## Appendix: Negative apparent activation energy from a phonon-limited mean free path

### Statement and conventions

A carrier of charge magnitude $q$ in a uniform field of strength $E>0$ causes damage once it has gained the threshold energy $\phi$ in a flight without collision. The damage rate is

$$R=A\,e^{-B},\qquad B=\frac{\phi}{q\lambda E},\qquad \lambda=\lambda_0\tanh\frac{\hbar\omega}{2kT}.$$

Here $\lambda$ is the mean free path, $\lambda_0$ its limit for $T\to0$, and $\hbar\omega$ the energy of the phonon that scatters the carrier. The quantities $A$, $\phi$, $E$, $\lambda_0$ and $\omega$ do not depend on temperature. With $\beta=1/(kT)$, the apparent Arrhenius energy is the local slope

$$E_a=-\frac{d\ln R}{d\beta},$$

so that a rate $R\propto e^{-E_a/kT}$ with constant prefactor returns its own $E_a$. The result is

$$\boxed{E_a=-\frac{\phi}{q\lambda E}\,\frac{\hbar\omega}{\sinh(\hbar\omega/kT)}}$$

Two abbreviations serve both derivations: $u=\beta\hbar\omega$ and $B_0=\phi/(q\lambda_0E)$. Hence $B=B_0\coth(u/2)$.

### First derivation: logarithmic derivative of the mean free path

Since $\ln R=\ln A-B$ and $A$ is constant,

$$E_a=\frac{dB}{d\beta}.$$

In $B=\phi/(q\lambda E)$ the mean free path alone depends on $\beta$, and it stands in the denominator. Therefore

$$E_a=-B\,\frac{d\ln\lambda}{d\beta}.$$

For $x=\beta\hbar\omega/2$,

$$\frac{d}{dx}\ln\tanh x=\frac{1}{\tanh x\,\cosh^2x}=\frac{1}{\sinh x\cosh x}=\frac{2}{\sinh 2x}.$$

Multiplication by $dx/d\beta=\hbar\omega/2$ gives

$$\frac{d\ln\lambda}{d\beta}=\frac{\hbar\omega}{\sinh(\beta\hbar\omega)},$$

and insertion into $E_a$ gives the boxed result.

### Second derivation: lattice energy met by successful flights

This route starts from the phonons and uses neither the formula for $\lambda$ nor the exponential rate law. Both emerge from it.

**Survival of a flight.** To gain $\phi$, the carrier must cover the distance $d=\phi/(qE)$ without a collision. Divide $d$ into $M$ equal segments, and let the carrier interact in segment $j$ with one independent harmonic mode of frequency $\omega$ that holds $n_j$ quanta. Emission has the probability $(n_j+1)/\lambda_0$ per unit length, and absorption has $n_j/\lambda_0$. The probability of crossing every segment without either event is

$$S=\prod_{j=1}^{M}e^{-g(2n_j+1)},\qquad g=\frac{d}{M\lambda_0}=\frac{B_0}{M}.$$

The damage rate is $R_M=A\langle S\rangle$, where the brackets denote the canonical average over the modes.

**Slope as an energy difference.** Let $H=\hbar\omega\sum_jn_j$ be the phonon energy above the ground state. Then

$$\langle S\rangle=\frac{\sum S\,e^{-\beta H}}{\sum e^{-\beta H}},$$

where the sums run over all sets of occupations. Because $S$ contains no $\beta$,

$$-\frac{d\ln\langle S\rangle}{d\beta}=\frac{\langle HS\rangle}{\langle S\rangle}-\langle H\rangle .$$

The apparent activation energy is thus the mean phonon energy along successful flights minus the mean phonon energy along all attempted flights.

**Evaluation.** Among all attempts, an occupation $n$ has a weight proportional to $e^{-un}$, with mean

$$\bar n(u)=\frac{1}{e^u-1}.$$

Among successful flights the weight is proportional to $e^{-(u+2g)n}$. It is again geometric, with mean $\bar n(u+2g)$. For $M$ modes,

$$E_{a,M}=M\hbar\omega\,[\bar n(u+2g)-\bar n(u)].$$

This is negative for every $M$, because $\bar n$ decreases with its argument. By the mean value theorem the bracket equals $2g\,\bar n'(\xi)$ with $u<\xi<u+2g$. Now let $M\to\infty$ at fixed $B_0=Mg$. Since $\bar n'=-\bar n(\bar n+1)$ is continuous,

$$E_{a,M}\to E_a=-2B_0\hbar\omega\,\bar n(\bar n+1).$$

**Rate law and mean free path.** Summing the geometric series for each mode gives

$$\langle S\rangle=\left[e^{-g}\,\frac{1-e^{-u}}{1-e^{-u-2g}}\right]^M .$$

The derivative of $\ln(1-e^{-u})$ is $\bar n(u)$, so the logarithm of $\langle S\rangle$ tends to $-B_0(1+2\bar n)$. The limiting rate is therefore $R=Ae^{-B}$ with

$$B=B_0(2\bar n+1)=\frac{d}{\lambda},\qquad \frac1\lambda=\frac{2\bar n+1}{\lambda_0}=\frac{1}{\lambda_0}\coth\frac u2 .$$

The convergence of $E_{a,M}$ is uniform on each closed interval of positive $u$, so the limit of the slopes is the slope of the limiting rate.

**Elimination of $B_0$.** With $\bar n(\bar n+1)=e^u/(e^u-1)^2$ and $2\bar n+1=(e^u+1)/(e^u-1)$,

$$E_a=-B\hbar\omega\,\frac{2\bar n(\bar n+1)}{2\bar n+1}
=-B\hbar\omega\,\frac{2e^u}{e^{2u}-1}
=-\frac{B\hbar\omega}{\sinh u}.$$

This is the boxed result. Its sign has a direct meaning: flights that reach the threshold meet fewer phonons than the average attempt, and $|E_a|$ is the missing phonon energy.

### Cooling and saturation

At fixed field, $d\ln R/dT=E_a/(kT^2)<0$, so the damage rate rises on cooling. Written with the temperature-independent $B_0$,

$$E_a=-\frac{B_0\hbar\omega}{2\sinh^2(\hbar\omega/2kT)} .$$

The magnitude of $E_a$ falls steadily on cooling. Its limiting forms are

$$E_a\simeq-2B_0\hbar\omega\,e^{-\hbar\omega/kT}\quad(kT\ll\hbar\omega),\qquad
E_a\simeq-\frac{2B_0(kT)^2}{\hbar\omega}\quad(kT\gg\hbar\omega).$$

For $T\to0$ the slope vanishes and the rate saturates at $R_0=Ae^{-B_0}$. At finite temperature,

$$\frac{R}{R_0}=e^{-2B_0\bar n}.$$

### Model calculation with the GaAs phonon energy

The compiled longitudinal optical wavenumber of GaAs, 293 cm⁻¹ (Peng Han 2011), gives $\hbar\omega=hc\tilde\nu=$ 36.3 meV. The model takes an assumed threshold $\phi=$ 1.8 eV and an assumed low-temperature mean free path $\lambda_0=$ 6 nm. The field is set to 0.04 V/nm. These values give $B_0=$ 7.50. The resulting rates and slopes belong to this model.

| $T$ (K) | $\lambda$ (nm) | $B$ | $E_a$ (meV) | $R/R_0$ |
|---:|---:|---:|---:|---:|
| 100 | 5.83 | 7.72 | −8.29 | 0.799 |
| 200 | 4.70 | 9.57 | −85.8 | 0.126 |
| 300 | 3.64 | 12.4 | −235 | 0.00763 |
| 400 | 2.90 | 15.5 | −448 | 3.27 × 10⁻⁴ |

An Arrhenius line through two temperatures $T_a$ and $T_b$ has the apparent energy

$$\overline{E_a}=\frac{B(T_b)-B(T_a)}{1/(kT_b)-1/(kT_a)},$$

which is the average of the local $E_a$ over the interval in $\beta$. Between 300 K and 400 K it is −326 meV and lies between the two local values in the table. Since the local slope changes with temperature, this line does not continue to low temperature: it would let the extrapolated rate grow without bound as $T\to0$, whereas the model rate approaches $R_0$.

The extrapolation of the Arrhenius line through 300 K and 400 K is plotted together with the model rate against $1/T$, with $\phi=$ 1.8 eV, $\lambda_0=$ 6 nm and $E=$ 0.04 V/nm held fixed. The two nearly coincide between the marked temperatures. On cooling, the line crosses the level $R_0$ at 216 K and keeps rising, while the model rate bends over and approaches that level from below.

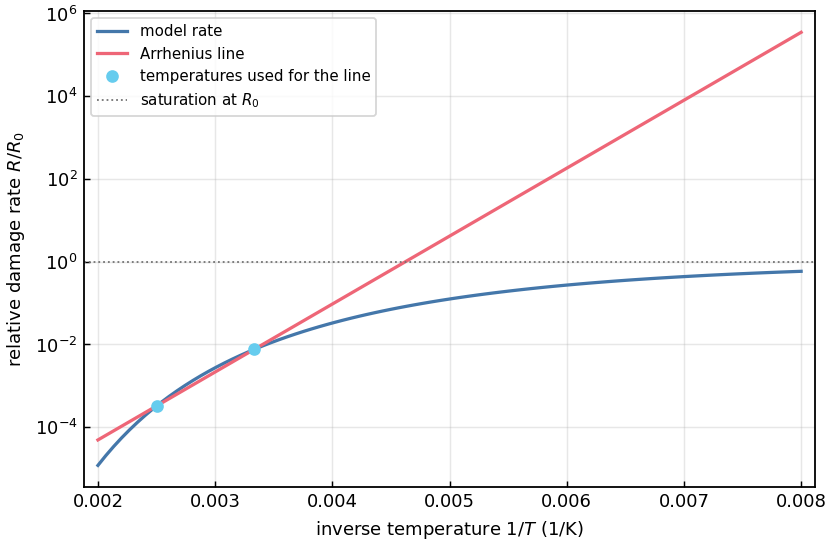

### What each route assumes

**Both routes** hold $A$, $\phi$, $E$, $\lambda_0$ and $\omega$ fixed as the temperature changes. Both describe scattering by one phonon energy and count flights that reach the threshold without a collision.

**The first route** takes two macroscopic laws as premises: $R=Ae^{-\phi/(q\lambda E)}$ and $\lambda=\lambda_0\tanh(\hbar\omega/2kT)$. Beyond these it needs differentiation alone. It makes no statement about how the phonon occupations are distributed.

**The second route** replaces these laws by microscopic premises:

- The modes are independent, harmonic and in thermal equilibrium at the lattice temperature.
- Each occupation stays fixed while the carrier crosses its segment.
- Emission and absorption share the coefficient $1/\lambda_0$, which is independent of the carrier energy, apart from the factors $n+1$ and $n$.
- The flight meets many modes, each weakly coupled: $M\to\infty$ at fixed $B_0$.

The last premise turns the average of the survival probability into an exponential of the average scattering probability per unit length. For finite $M$ the slope is $E_{a,M}$, which is still negative but differs from the boxed expression.